## Series-resistance limit on the photocurrent gain

### Premises and conventions

A photodiode is operated in steady state under reverse bias. Reverse voltages and reverse currents are counted positive. The following premises define the model.

1. The unmultiplied photocurrent $I_p>0$ is fixed by the illumination and does not depend on the voltage. The dark current is set to zero, so the total current is
$$I = M I_p ,$$
where $M$ is the photocurrent gain.
2. The gain follows Miller's formula, in which the voltage across the junction, $V_j$, enters:
$$M=\frac{1}{1-(V_j/V_B)^n},\qquad 0\le V_j<V_B .$$
The breakdown voltage $V_B$ and the exponent $n\ge 1$ are constants, so heating of the junction is left out of the model.
3. A constant resistance $R>0$ lies in series with the junction. With $V$ the voltage applied to the whole circuit, Kirchhoff's voltage law gives
$$V_j = V-IR .$$
4. The photocurrent satisfies $I_pR<V_B$.

Together the premises give an implicit equation for the gain:
$$M=\frac{1}{1-\left(\dfrac{V-MI_pR}{V_B}\right)^n}. \tag{1}$$

The gain appears on both sides because the multiplied current lowers the junction voltage that produces the multiplication.

### One gain for each bias

Define the dimensionless quantities
$$w=\frac{V_j}{V_B},\qquad \varepsilon=\frac{I_pR}{V_B},\qquad 0<\varepsilon<1 .$$
Since $V=V_j+MI_pR$ and $M=1/(1-w^n)$, the applied voltage is an explicit function of the junction voltage:
$$\frac{V}{V_B}=w+\frac{\varepsilon}{1-w^n},\qquad 0\le w<1. \tag{2}$$
Its derivative is
$$\frac{d(V/V_B)}{dw}=1+\frac{\varepsilon n w^{n-1}}{(1-w^n)^2}>0 .$$
The right side of (2) therefore rises continuously and strictly from $\varepsilon$ at $w=0$ to infinity as $w\to1$. Each applied voltage $V\ge I_pR$ thus belongs to one value of $w$, and hence to one gain. Because $1/(1-w^n)$ also increases with $w$, the gain increases strictly with $V$.

Two consequences follow. First, over the bias range $I_pR\le V\le V_B$ the gain has its maximum at the upper end, $V=V_B$. This is the maximum gain calculated below. Second, the maximum belongs to that bias range: for $V>V_B$, the inequality $V_j<V_B$ gives
$$M=\frac{V-V_j}{I_pR}>\frac{V-V_B}{I_pR},$$
so within the model the gain keeps growing when the bias is raised beyond $V_B$.

### The equation at the breakdown voltage

Set $V=V_B$ and let
$$u=\frac{IR}{V_B}=\varepsilon M$$
be the fraction of the applied voltage that drops across the resistance. Then $V_j/V_B=1-u$, and (1) becomes $M\,[1-(1-u)^n]=1$. Multiplication by $\varepsilon$ gives
$$f(u)\equiv u\left[1-(1-u)^n\right]=\varepsilon . \tag{3}$$
On $0<u<1$ both factors of $f$ are positive and increasing, so $f$ increases strictly from 0 to 1. Equation (3) has one root for each $\varepsilon$ between 0 and 1, and this root tends to zero as $\varepsilon\to0$ at fixed $n$.

### Bounds on the gain

The bracket in (3) can be written as an integral:
$$1-(1-u)^n=n\int_0^u(1-s)^{n-1}\,ds .$$
For $0\le s\le u<1$ and $n\ge1$ the integrand obeys
$$(1-u)^{n-1}\le(1-s)^{n-1}\le1 .$$
Integrating over $s$, multiplying by $nu$ and using (3) gives
$$n u^2(1-u)^{n-1}\le\varepsilon\le n u^2 . \tag{4}$$

Now insert $u=\varepsilon M$. The right inequality becomes $\varepsilon\le n\varepsilon^2M^2$, or $M\ge1/\sqrt{n\varepsilon}$. The left inequality becomes $n\varepsilon M^2(1-u)^{n-1}\le1$. With the abbreviation
$$M_0=\frac{1}{\sqrt{n\varepsilon}}=\sqrt{\frac{V_B}{nI_pR}}$$
the two results read
$$M_0\le M\le M_0\,(1-u)^{-(n-1)/2}. \tag{5}$$

At fixed $n$ the factor on the right tends to 1 as $u=IR/V_B\to0$. Hence, for $IR\ll V_B$ and $(n-1)IR\ll V_B$,
$$\boxed{\,M(V=V_B)\simeq\sqrt{\frac{V_B}{nI_pR}}\,} \tag{6}$$

The second condition follows from the first when $n$ is of order one. It is stated separately because a large exponent can make $(n-1)u$ appreciable even when $u$ is small.

The same result can be read directly from the linearised equation. For small $nu$, $(1-u)^n\simeq1-nu$, so (3) reduces to $nu^2\simeq\varepsilon$. One factor $u$ comes from the current itself and the other from the distance of the junction voltage from breakdown. Their product produces the square root.

### The next term

The binomial expansion of the bracket in (3) gives
$$\varepsilon=n u^2\left[1-\frac{n-1}{2}u+O(u^2)\right].$$
Taking the positive square root,
$$\sqrt{\frac{\varepsilon}{n}}=u\left[1-\frac{n-1}{4}u+O(u^2)\right],$$
and inverting this series,
$$u=\sqrt{\frac{\varepsilon}{n}}+\frac{n-1}{4}\,\frac{\varepsilon}{n}+O(\varepsilon^{3/2}).$$
Division by $\varepsilon$ yields
$$M=M_0+\frac{n-1}{4n}+O(\sqrt{\varepsilon}). \tag{7}$$
At fixed $n$ the first correction to the gain is a constant, while $M_0$ grows as $\varepsilon^{-1/2}$. The relative correction therefore vanishes in proportion to $\sqrt{\varepsilon}$.

### Current response at fixed bias

Multiplying (6) by $I_p$ gives the total current at $V=V_B$:
$$I\simeq\sqrt{\frac{V_BI_p}{nR}} .$$
The output grows as the square root of the photocurrent. A fourfold photocurrent doubles the output and halves the gain.

The response to a small, slow change of illumination is the derivative $dI/dI_p$ at fixed $V=V_B$. Since $I=V_Bu/R$ and $I_p=V_B\varepsilon/R$, equation (3) gives
$$\frac{dI}{dI_p}=\frac{du}{d\varepsilon}=\frac{1}{f'(u)},\qquad f'(u)=1-(1-u)^n+nu(1-u)^{n-1}. \tag{8}$$
For $u\to0$, $f(u)\simeq nu^2$ and $f'(u)\simeq2nu$. With $M=u/f(u)$ it follows that
$$\frac{1}{M}\frac{dI}{dI_p}=\frac{f(u)}{u f'(u)}\to\frac12 .$$
In this limit the incremental gain is half the gain $M=I/I_p$. The two gains must therefore be distinguished when a small signal is superposed on steady light.

### Numerical illustration

Consider a model silicon photodiode with a series resistance of 50 Ω and a photocurrent of 1 µA. Its breakdown voltage is assumed to be 100 V and its Miller exponent is assumed to be 3. The applied voltage equals the breakdown voltage. The numbers below are results for this model.

The dimensionless load parameter is
$$\varepsilon=\frac{I_pR}{V_B},$$
with the value 5.00 × 10⁻⁷. Equation (6) gives a gain of 816.50. Numerical solution of (3), without expansion, gives 816.66. The difference agrees with the constant term in (7), which is 0.167. The upper bound in (5), evaluated with the numerical root, is 816.83.

The series resistance $R$ is varied in the plot of the gain at $V=V_B$, with the photocurrent held at 1 µA, the breakdown voltage at 100 V and the exponent at 3. At small $R$ the numerical solution of (3) and the approximation (6) are indistinguishable, and the gain falls as $1/\sqrt{R}$. At the largest resistances, where $IR$ is no longer small compared with $V_B$, the numerical solution lies visibly above the approximation.

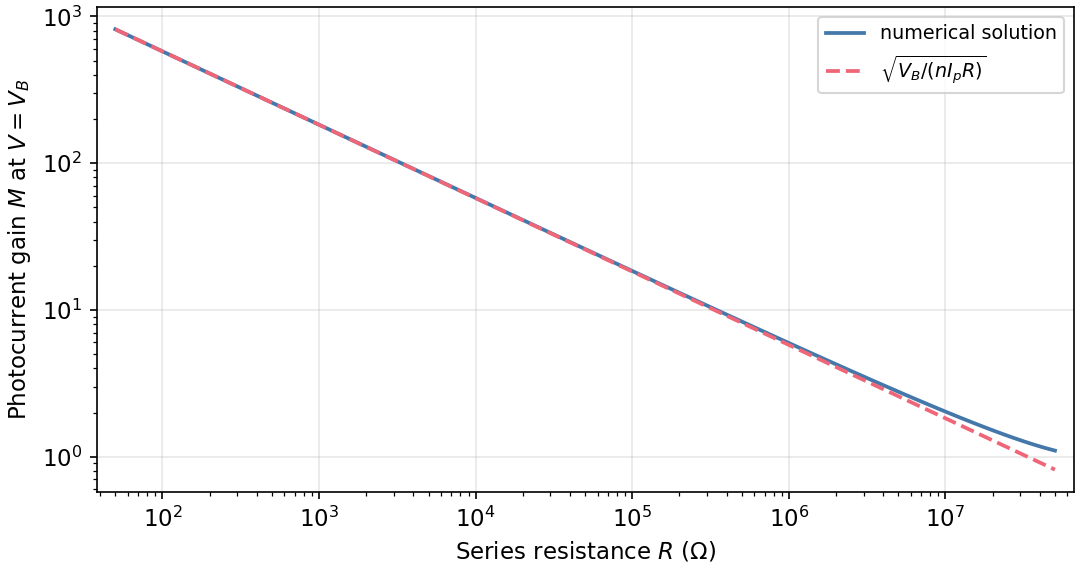

The total current from the numerical solution is 0.817 mA. It produces a voltage drop of 40.8 mV across the resistance, which is a fraction 4.08 × 10⁻⁴ of the applied voltage. This small fraction confirms the condition $IR\ll V_B$ used in (6). The incremental gain from (8) is 408.

At an applied voltage equal to $V_B$, the series resistance thus limits the photocurrent gain of the model diode to about 816.